# Solution key: codeword failures and uncorrectable bit error rate of a Hamming-coded NAND sector

## Question

A single-level NAND array stores one bit per cell. Each sector of $k=$ 4096 data bits is protected by $m=$ 13 parity bits of a shortened Hamming code, which corrects $t=1$ error. Every stored bit is misread independently with the same probability $p$, for which the model value 10⁻⁵ is assumed.

1. Derive the codeword failure probability $P$ of a bounded-distance decoder correcting $t$ errors in $n$ bits, and an upper bound on it that needs a single binomial term.
2. Find the uncorrectable bit error rate (UBER) of the sector.
3. Find a raw error rate that is sufficient for an UBER of at most $U^*=$ 10⁻¹².

**Conventions.** A codeword *fails* if the decoder does not return the stored codeword, whether it reports this or returns a different codeword. The UBER, $U$, is the expected number of failed codewords divided by the number of data bits read. A failed codeword counts as one event, however many of its bits are wrong. Parity bits are not counted as data.

**Code length.** A single-error-correcting code needs a different nonzero syndrome for each of its $n=k+m$ positions, so $2^m-1\ge k+m$. The given $m$ satisfies this and $m-1$ parity bits would not. The codeword length is $n=$ 4109.

## An attempt that goes wrong

> **This attempt is wrong. Its answers to parts 2 and 3 must not be used.**
>
> **W1.** The decoder corrects one error, so it fails when two or more bits are misread.
>
> **W2.** Subtracting the probabilities of zero errors and one error from 1 gives
> $$P=1-(1-p)^n-np(1-p)^{n-1}.$$
>
> **W3.** With the sector's $n$ and $p$, this is $P=$ 8.21 × 10⁻⁴.
>
> **W4.** This is the rate of errors that the code cannot correct, so $U=P$, and the uncorrectable bit error rate is 8.21 × 10⁻⁴.
>
> **W5.** For part 3, $P\le\binom n2p^2$. Setting $\binom n2p^2=U^*$ gives the permitted raw error rate
> $$p=\sqrt{\frac{2U^*}{n(n-1)}},$$
> which is 3.44 × 10⁻¹⁰.

## The symptom

**Multiply back.** By the definition of the UBER, reading one codeword, that is $k$ data bits, produces an expected $kU$ failed codewords. The value in W4 gives $kU=$ 3.36. This exceeds 1, although one codeword can fail at most once. The quoted value is therefore impossible.

**Compare with the raw errors.** Let $J$ be the number of misread bits in a codeword. Its mean is $np$. Each failed codeword contains at least $t+1$ misread bits, so

$$P\le\frac{np}{t+1},\qquad U\le\frac{n}{k}\,\frac{p}{t+1}.$$

For the Hamming sector this ceiling on the UBER is 5.02 × 10⁻⁶, and the value in W4 lies above it.

Counting wrong bits instead of failed codewords does not rescue W4. A decoder that flips at most one bit leaves at most $J+1$ wrong bits, and $J+1\le 3J/2$ when $J\ge2$. The expected number of wrong data bits per data bit read is then at most $3np/(2k)$, or 1.50 × 10⁻⁵. The value in W4 exceeds this ceiling too.

## The faulty line

The faulty line is **W4**. Lines W1 to W3 correctly find a probability *per codeword*. W4 renames it a rate *per data bit* without dividing by the $k$ data bits that each codeword carries. Both quantities are pure numbers, so a check of physical units does not reveal the change of reference. W5 inherits the fault by setting a bound on $P$ equal to a target for $U$.

## The mended derivation

### Part 1: codeword failure probability

Take $0<p<1$ and $1\le t<n$. The decoder returns a codeword at distance at most $t$ from the word it reads, if there is one, and otherwise reports a failure. The code's minimum distance is at least $2t+1$, so there is at most one such codeword.

- If $J\le t$, the stored codeword lies within distance $t$ and is returned.
- If $J>t$, the stored codeword lies outside distance $t$ and cannot be returned.

Failure is thus the event $J>t$. Independent misreads make $J$ binomial, and

$$P=\sum_{j=t+1}^{n}T_j,\qquad T_j=\binom nj p^j(1-p)^{n-j}.$$

The ratio of successive terms is

$$\frac{T_{j+1}}{T_j}=\frac{n-j}{j+1}\,\frac{p}{1-p}.$$

Since $(n-j)/(j+1)=(n+1)/(j+1)-1$, this ratio falls as $j$ rises. Its largest value in the sum is the one at $j=t+1$:

$$r=\frac{(n-t-1)\,p}{(t+2)(1-p)}.$$

Hence $T_{t+1+i}\le r^i\,T_{t+1}$ for $i\ge0$. If $r<1$, the geometric series gives

$$T_{t+1}\le P\le\frac{T_{t+1}}{1-r}.$$

The condition $r<1$ is equivalent to $(n+1)p<t+2$. The upper bound exceeds $P$ by at most the fraction $r/(1-r)$ of $P$, because $P$ is at least $T_{t+1}$.

For the Hamming sector, $r=$ 0.0137, so the condition holds. The two bounds are

$$T_2=\binom n2p^2(1-p)^{n-2}\quad\text{and}\quad\frac{T_2}{1-r},$$

with values 8.100 × 10⁻⁴ and 8.213 × 10⁻⁴. The closed form in W2 gives $P=$ 8.212 × 10⁻⁴, which lies between them.

### A second route to $P$

Differentiate one term of the sum, using $j\binom nj=n\binom{n-1}{j-1}$ and $(n-j)\binom nj=n\binom{n-1}{j}$:

$$\frac{dT_j}{dp}=n\left(b_{j-1}-b_j\right),\qquad b_i=\binom{n-1}{i}p^i(1-p)^{n-1-i}.$$

Here $b_n=0$. Summing from $j=t+1$ to $n$ cancels all intermediate terms and leaves $dP/dp=n\,b_t$. With $P=0$ at $p=0$,

$$P=n\binom{n-1}{t}\int_0^p x^t(1-x)^{n-1-t}\,dx.$$

Replacing $(1-x)^{n-1-t}$ by its upper bound 1 gives

$$P\le\binom{n}{t+1}p^{t+1}.$$

This bound does not require $r<1$. It will serve for part 3.

### Part 2: from codewords to data bits

Read $N$ codewords. Each fails with probability $P$, so the expected number of failures is $NP$. This step uses the linearity of expectation and does not require different codewords to fail independently. The number of data bits read is $Nk$. Therefore

$$\boxed{U=\frac{NP}{Nk}=\frac Pk\le\frac{T_{t+1}}{k(1-r)}}$$

where the inequality requires $r<1$.

For the Hamming sector, **the uncorrectable bit error rate is 2.00 × 10⁻⁷**. The upper bound gives 2.01 × 10⁻⁷.

The symptom has gone: multiplying back gives $kU=P$, which is a probability and cannot exceed 1. The result also respects the ceiling $np/[k(t+1)]$, since that ceiling was derived from $P/k$.

### Part 3: a sufficient raw error rate

The target $U\le U^*$ means $P\le kU^*$. By the bound from the second route, it is sufficient that

$$\binom n2p^2\le kU^*.$$

The largest raw error rate satisfying this criterion is

$$p_{\max}=\sqrt{\frac{2kU^*}{n(n-1)}}.$$

For the sector, **$p_{\max}=$ 2.20 × 10⁻⁸**. Every smaller $p$ also satisfies the criterion, because its left-hand side increases with $p$. The assumed raw error rate of 10⁻⁵ is larger than $p_{\max}$. It also misses the target itself, since the UBER found in part 2 exceeds $U^*$.

## Size of the error

The wrong UBER divided by the right one is

$$\frac{P}{P/k}=k.$$

W4 therefore overstates the UBER by a factor of 4096, or 3.6 orders of magnitude. The factor is the number of data bits in the codeword and does not depend on $p$.

In part 3 the error acts through a square root. The criterion in W5 demands a raw error rate smaller than $p_{\max}$ by the factor $\sqrt k$, which is 64. For a code correcting $t$ errors, the same criterion with $\binom{n}{t+1}p^{t+1}$ gives the factor $k^{1/(t+1)}$.

The raw error rate $p$ is varied in the figure, which shows the wrong and the mended UBER on logarithmic axes for fixed $k=$ 4096, $m=$ 13 and $t=1$. The two curves keep the same vertical distance, the factor $k$, at every $p$. The wrong curve therefore meets the target $U^*$ at a much smaller raw error rate than the mended one.

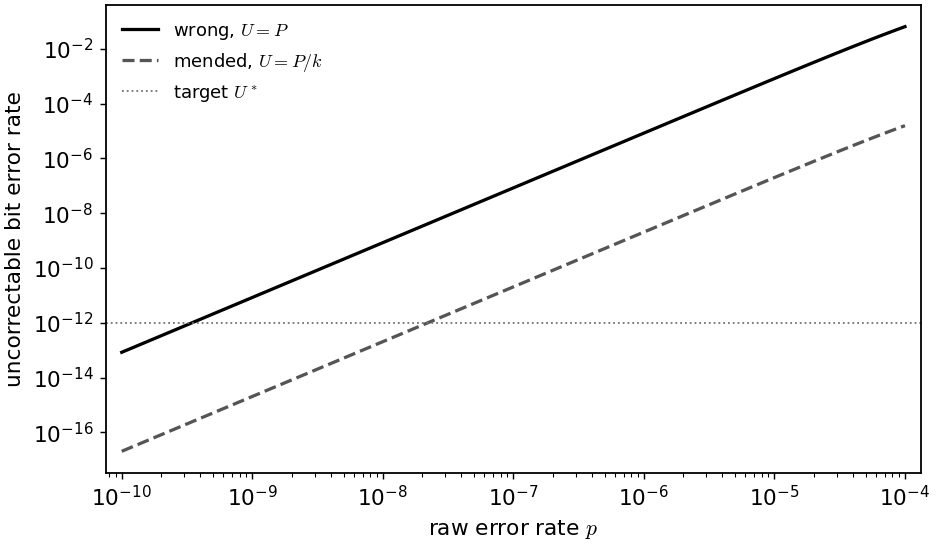

The table compares the two treatments. Its last row is the expected number of failures when 10⁶ codewords are read, found by multiplying each UBER by the number of data bits.

| Quantity | Wrong attempt | Mended solution |
|---|---:|---:|
| Codeword failure probability $P$ | 8.21 × 10⁻⁴ | 8.21 × 10⁻⁴ |
| UBER | 8.21 × 10⁻⁴ | 2.00 × 10⁻⁷ |
| Raw error rate permitted by the criterion | 3.44 × 10⁻¹⁰ | 2.20 × 10⁻⁸ |
| Expected failed codewords | 3.36 × 10⁶ | 821 |

The wrong attempt predicts more failed codewords than were read. The mended solution predicts $NP$ failures, as the codeword probability requires.

**Final answer.** Under independent misreads at the assumed raw error rate, the sector has a codeword failure probability of 8.21 × 10⁻⁴ and an uncorrectable bit error rate of 2.00 × 10⁻⁷ per data bit read.